Dear colleague,

Your silicon nanowire dot can push electrons against a bias if its two barriers respond to its charge. The bias at which this stops follows from one number, the affinity $A$. Below I derive $A$, then its scaling with each parameter, with numbers for a model dot at 300 K.

\section*{Premises and the counting argument}

The dot has one level at energy $\varepsilon$ and holds zero or one electron. Both leads have temperature $T$, chemical potentials $\mu_L$ and $\mu_R$, and Fermi occupations $f_\nu=[e^{(\varepsilon-\mu_\nu)/k_BT}+1]^{-1}$. Tunnelling is sequential. The demon sets the rate of barrier $\nu$ to $G_\nu^E$ when the dot is empty and to $G_\nu^F$ when it is filled, at once, without error and without moving the level. Electrons then enter from lead $\nu$ at rate $a_\nu$ and leave to it at rate $b_\nu$:
\begin{equation}
a_\nu=G_\nu^E f_\nu,\qquad b_\nu=G_\nu^F(1-f_\nu).
\label{eq:rates}
\end{equation}

Let $n$ be the net number of electrons passed from left to right, counted at the right barrier. With $a=a_L+a_R$ and $b=b_L+b_R$, the generating function $\sum_n P(n)e^{n\chi}$ evolves under
\begin{equation}
W(\chi)=\begin{pmatrix}-a & b_L+b_Re^{\chi}\\ a_L+a_Re^{-\chi} & -b\end{pmatrix}.
\label{eq:W}
\end{equation}
Its eigenvalues $\lambda$ obey
\begin{equation}
\lambda^2+(a+b)\lambda=a_Lb_R(e^{\chi}-1)+a_Rb_L(e^{-\chi}-1).
\label{eq:lam}
\end{equation}
The right side is unchanged under $\chi\to-\chi-A$ if $e^{A}=a_Lb_R/(a_Rb_L)$. Since $f_\nu/(1-f_\nu)=e^{-(\varepsilon-\mu_\nu)/k_BT}$, the level energy cancels:
\begin{equation}
A=\frac{\mu_L-\mu_R}{k_BT}+D,\qquad D=\ln\frac{G_L^EG_R^F}{G_R^EG_L^F}.
\label{eq:A}
\end{equation}

To recover $P(n)$, integrate the generating function along $\chi=-A/2+ik$ with $-\pi<k\le\pi$. This gives $P(n)=e^{nA/2}I(n)$. On this line the larger eigenvalue is real, even in $k$ and largest at $k=0$. At long times the integral $I(n)$ is governed by $k=0$, where the factor $e^{-ikn}$ is one, so $I(n)/I(-n)\to1$ at fixed $n$ and
\begin{equation}
\frac{P(n)}{P(-n)}\to e^{nA}.
\label{eq:FT}
\end{equation}

Differentiating (\ref{eq:lam}) once at $\chi=0$ gives the mean particle current
\begin{equation}
J=\frac{a_Lb_R-a_Rb_L}{a+b}=\frac{a_Rb_L}{a+b}\,(e^{A}-1).
\label{eq:J}
\end{equation}
Hence $J$ has the sign of $A$, and $JA\ge0$. Written out, this is the modified second law
\begin{equation}
\frac{(\mu_L-\mu_R)J}{T}+k_BJD\ge0 .
\label{eq:second}
\end{equation}
The second term is the information current, in entropy units. When electrons climb the bias, the output power $P_{\rm out}=-(\mu_L-\mu_R)J$ is positive and at most $k_BTJD$. Energy conservation in the steady state makes $P_{\rm out}$ equal to the heat drawn from the leads, whose entropy therefore falls at the rate $P_{\rm out}/T$. The ordinary second law for dot, leads and demon together then requires the demon's side to produce entropy at no less than that rate. This is the sense in which the demon pays.

\section*{Dimensional analysis}

The current depends on four barrier rates, $k_BT$, $\mu_L-\mu_R$ and $\varepsilon-\bar\mu$, where $\bar\mu=(\mu_L+\mu_R)/2$. Together with $J$ these are eight quantities built from energy and time, so six dimensionless groups remain. Equation (\ref{eq:A}) is more economical: $A$ needs one energy ratio and one combination of rates. A common factor in all rates changes $J$ and leaves $A$ alone.

For the rest of this letter I take a symmetric demon. The open barrier has rate $\Gamma$ and the closed one $r\Gamma$, with $0<r\le1$. The left barrier is open when the dot is empty, the right one when it is filled. Then $D=2\ln(1/r)$. With
\begin{equation}
v=\frac{\mu_L-\mu_R}{k_BT},\qquad x=\frac{\varepsilon-\bar\mu}{k_BT},
\end{equation}
inserting the Fermi functions into (\ref{eq:J}) gives
\begin{equation}
\frac{J}{\Gamma}=\frac{r\sinh(A/2)}{(1+r)\cosh x+e^{v/2}+re^{-v/2}} .
\label{eq:j}
\end{equation}
For a level midway between the chemical potentials, $x=0$, this reduces to
\begin{equation}
\frac{J}{\Gamma}=\frac{1-r}{4}+\frac{1+r}{4}\tanh\frac v4 .
\label{eq:tanh}
\end{equation}
The first term is the current the demon drives at zero bias.

The model dot has the assumed values $r=0.1$, $\Gamma=100000\ \mathrm{s}^{-1}$ and $x=0$. With these, $\hbar\Gamma$ is less than a millionth of $k_BT=25.9$ meV. The feedback term is $D=4.61$, and the current stops at an opposing bias $k_BTD=119$ meV. At zero bias the charge current has magnitude 3.60 fA.

\section*{Bias: stall and plateaus}

Near the stall, put $v=A-D$ in (\ref{eq:j}) and expand in $A$:
\begin{equation}
\frac J\Gamma=\frac{rA}{2(1+r)(1+\cosh x)}\left[1+\frac{(1-r)A}{2(1+r)(1+\cosh x)}+O(A^2)\right].
\label{eq:stall}
\end{equation}
The response is linear about the displaced point $v=-D$. For $r<1$ the quadratic term makes it steeper on the side where the demon wins.

Far from the stall, $J$ reaches two unequal plateaus:
\begin{align}
\frac J\Gamma&\simeq\frac12\left[1-(1+r)\cosh x\;e^{-v/2}\right], & v&\to+\infty,\\
\frac J\Gamma&\simeq-\frac r2\left[1-\frac{1+r}{r}\cosh x\;e^{v/2}\right], & v&\to-\infty .
\end{align}
Their magnitudes have the ratio $r$, so the plateaus measure $r$ without knowledge of $T$. The correction terms reach one at
\begin{equation}
v_+=2\ln[(1+r)\cosh x],\qquad v_-=-D-v_+ ,
\end{equation}
which I take as the crossovers. They lie symmetrically about $-D/2$. For the model dot they are at $\mu_L-\mu_R=4.93$ meV and $-124$ meV.

As a working point, take an opposing bias of 50 meV. Then $A=2.67$, the charge current is 1.63 fA in magnitude with electrons moving uphill, and the output power is 81.3 aW. By (\ref{eq:FT}), a net transfer of one electron uphill becomes 14.5 times as probable as one downhill at long times.

Equation (\ref{eq:tanh}), the current for a level midway between the chemical potentials, is plotted against the bias at $x=0$ and $T=300$ K for closing ratios $r=1$, 0.5 and 0.1. As $r$ falls, the zero of the current moves to a larger opposing bias and the negative plateau shrinks, while the positive plateau stays at $J/\Gamma=1/2$. Between the stall and zero bias the current is positive, so electrons climb the bias.

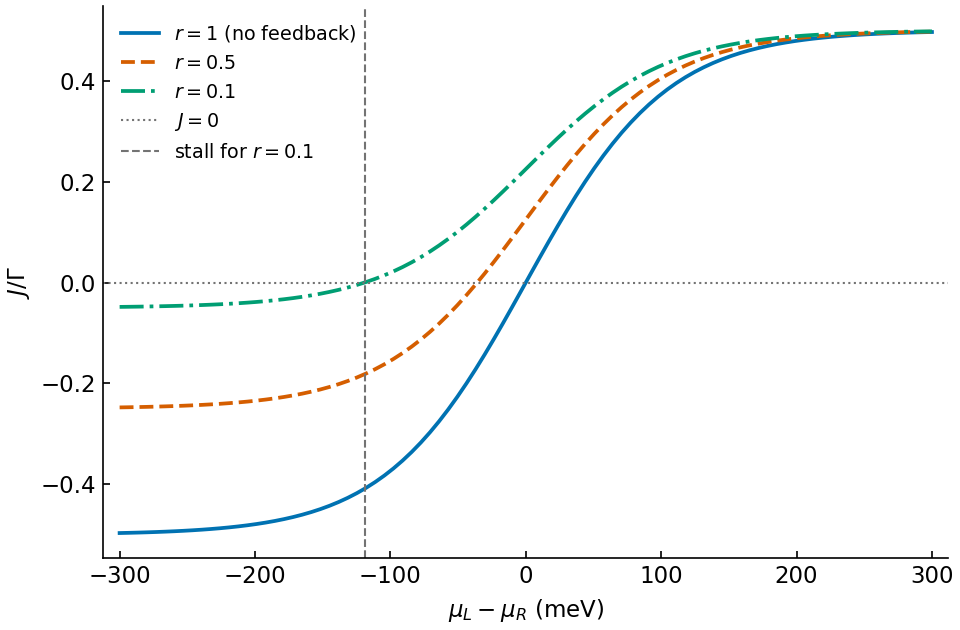

\section*{Feedback strength}

For a weak demon, $1-r\ll1$, the logarithm gives
\begin{equation}
D=2(1-r)+(1-r)^2+O\big((1-r)^3\big).
\end{equation}
At zero bias (\ref{eq:j}) becomes
\begin{equation}
\frac{J}{\Gamma}=\frac{1-r}{2(1+\cosh x)},
\end{equation}
which is linear in $1-r$ over the whole range of $r$.

For a strong demon, $r\to0$ at fixed $v$,
\begin{equation}
\frac J\Gamma=\frac{e^{v/2}}{2(\cosh x+e^{v/2})}\left[1-r\,\frac{\cosh x+e^{-v/2}}{\cosh x+e^{v/2}}+O(r^2)\right].
\label{eq:strong}
\end{equation}
The current saturates while the stall bias grows as $2k_BT\ln(1/r)$. Closing the shut barrier ten times better adds 119 meV to the stall bias.

The output power shows where one regime passes into the other. Let $u=-v$ be the opposing bias in units of $k_BT$ and $\Pi=uJ/\Gamma$ the power in units of $\Gamma k_BT$. The efficiency, defined as output power over its bound $k_BTJD$, is $u/D$ for $0<u<D$.

For small $D$ and $x=0$, (\ref{eq:tanh}) gives $\Pi\simeq u(D-u)(1-D/4)/8$. The maximum lies at $u=D/2$ to this order:
\begin{equation}
\Pi_{\max}=\frac{D^2}{32}\left[1-\frac D4+O(D^2)\right].
\label{eq:weakP}
\end{equation}

For $r\to0$ and general $x$, write $u=2w$. The power is $\Pi=w/(1+\cosh x\,e^{w})$, and its derivative vanishes when $(w-1)e^{w-1}=1/(e\cosh x)$. With Lambert's function $W_0$,
\begin{equation}
u=2+2W_0\!\left(\frac{1}{e\cosh x}\right),\qquad \Pi_{\max}=W_0\!\left(\frac1{e\cosh x}\right).
\label{eq:lambert}
\end{equation}
At $x=0$ the power for finite $r$ is $w(e^{-w}-r)/(1+e^{-w})$. Its derivative with respect to $r$ is $-w/(1+e^{-w})$, and the optimum condition reads $1+e^{-w}=w$. The leading correction is therefore simple:
\begin{equation}
\Pi_{\max}=W_0(1/e)-r+O(r^2).
\label{eq:pr}
\end{equation}

The two optimal biases, $D/2$ and $2w$, coincide at $D=4w=5.11$, or $r=0.0775$. This is the crossover from weak to strong feedback. The table gives the numerical optimum at $x=0$ for assumed closing ratios.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $D$ & stall bias (meV) & efficiency at maximum power & $\Pi_{\max}$\\
\hline
0.9 & 0.211 & 5.45 & 0.500 & 0.00132\\
0.5 & 1.39 & 35.8 & 0.490 & 0.0421\\
0.1 & 4.61 & 119 & 0.408 & 0.196\\
0.001 & 13.8 & 357 & 0.184 & 0.277
\end{tabular}
\end{center}

In the strong regime the optimal bias tends to a constant, so the efficiency at maximum power falls as $2w/D$.

\section*{Temperature and level position}

Keep $r$, $\Gamma$ and an opposing energy $|\Delta\mu|$ fixed and vary $T$. The sign of the current changes at
\begin{equation}
T^*=\frac{|\Delta\mu|}{k_BD},
\end{equation}
and the demon wins above $T^*$, because the stall energy $k_BTD$ grows with $T$ at fixed $r$. For 50 meV the model gives $T^*=126$ K. At $x=0$, expanding (\ref{eq:tanh}) gives
\begin{align}
\frac J\Gamma&\simeq\frac{1-r}4-\frac{1+r}{16}\,\frac{|\Delta\mu|}{k_BT}, & T&\to\infty,\\
\frac J\Gamma&\simeq-\frac r2+\frac{1+r}{2}\,e^{-|\Delta\mu|/2k_BT}, & T&\to0 .
\end{align}
The approach is algebraic on the hot side and exponential on the cold side.

Moving the level with a gate changes $J$ and leaves $A$ fixed. With $M_0=1+r+e^{v/2}+re^{-v/2}$, (\ref{eq:j}) gives
\begin{align}
J&\simeq J(0)\left[1-\frac{(1+r)x^2}{2M_0}\right], & |x|&\to0,\\
\frac J\Gamma&\simeq\frac{2r\sinh(A/2)}{1+r}\,e^{-|x|}\left[1-\frac{2(e^{v/2}+re^{-v/2})}{1+r}e^{-|x|}\right], & |x|&\to\infty .
\end{align}
The leading forms cross at $|x|=\ln[2M_0/(1+r)]$. At zero bias this is $\ln4$ for every $r$, a level shift of 35.8 meV at 300 K.

\section*{Noise}

Let $S$ be the growth rate of the variance of $n$. Differentiating (\ref{eq:lam}) twice gives, for any four barrier rates,
\begin{equation}
\frac SJ=\coth\frac A2-\frac{2J}{a+b}.
\label{eq:fano}
\end{equation}
The limits are
\begin{align}
\frac SJ&=\frac2A+\frac A6-\frac{2J}{a+b}+O(A^3), & A&\to0,\\
\frac SJ&\simeq1+2e^{-A}-\frac{2J}{a+b}, & A&\to\infty .
\end{align}
The leading terms of the hyperbolic cotangent, $2/A$ and 1, cross at $A=2$. Close to the stall $J\simeq SA/2$: a fluctuation--dissipation relation in which $A$ replaces the bias. You can thus obtain $A$ there from the mean and variance of $n$. At the working point above, $S/J=0.857$.

\section*{Imperfect detection}

Suppose the detector applies the wrong setting with probability $\eta$, redrawn independently many times between tunnelling events. The rates then average. The open rate becomes $\Gamma(1-\eta+\eta r)$, and the closing ratio becomes
\begin{equation}
r_{\rm eff}=\frac{\eta+(1-\eta)r}{1-\eta+\eta r}=r+\eta(1-r^2)+O(\eta^2).
\end{equation}
All results above hold with these two replacements. For small $r$ and $\eta$ the crossover is at $r=\eta$. Below it, better barriers stop helping, since $D\to2\ln[(1-\eta)/\eta]$ as $r\to0$. An assumed $\eta=0.01$ lowers the model's stall bias from 119 to 114 meV.

\section*{The next step of the staircase}

Let a second electron enter at energy $\varepsilon+U$, with one state per charge, and let the demon keep its ``filled'' setting for two electrons. Entry and exit on this step then use the same barrier rates. They cancel in the affinity, which is $v$ without $D$, so the second step conducts downhill and opposes the demon.

Let $c_\nu=G_\nu^Fg_\nu$ and $d_\nu=G_\nu^F(1-g_\nu)$ be the rates into and out of the doubly occupied state, with $g_\nu$ the Fermi occupation at $\varepsilon+U$, $c=c_L+c_R$ and $d=d_L+d_R$. Balance on each step gives
\begin{equation}
J=p_1\left[\frac{a_Lb_R-a_Rb_L}{a}+\frac{c_Ld_R-c_Rd_L}{d}\right],
\label{eq:two}
\end{equation}
where $p_1$ is the probability of one electron. For $y=U/k_BT$ large, $g_L-g_R\simeq2\sinh(v/2)e^{-x-y}$ and $d\simeq(1+r)\Gamma$. Setting $J=0$ and expanding about $v=-D$ moves the stall from $A=0$ to
\begin{equation}
A_s\simeq\left(\frac1r-r\right)\left(e^{-x}+e^{-2x}\right)e^{-y}.
\label{eq:As}
\end{equation}
At $x=0$ the expansion needs $e^{-y}\ll r$. The crossover is at $U=k_BTD/2$, where the right lead at the unshifted stall reaches the second step.

For an estimate of $U$, model the dot as a conducting sphere of assumed radius 1 nm in a uniform medium with silicon's static dielectric constant, 11.7 at 300 K (compiled value, Ioffe Institute). Its capacitance is $C=4\pi\epsilon_0\epsilon_r R_d$, with $R_d$ the radius, and the addition energy is
\begin{equation}
U=\frac{e^2}{4\pi\epsilon_0\epsilon_rR_d}.
\end{equation}
This gives $U=123$ meV and $y=4.76$. Solving $J=0$ from (\ref{eq:two}) numerically puts the stall at an opposing bias of 115 meV, below the single-step value of 119 meV. The crossover radius is
\begin{equation}
R^*=\frac{e^2}{2\pi\epsilon_0\epsilon_rk_BTD},
\end{equation}
or 2.07 nm for the model. It shrinks as $1/D$: a stronger demon needs a smaller dot to keep the second step out of play.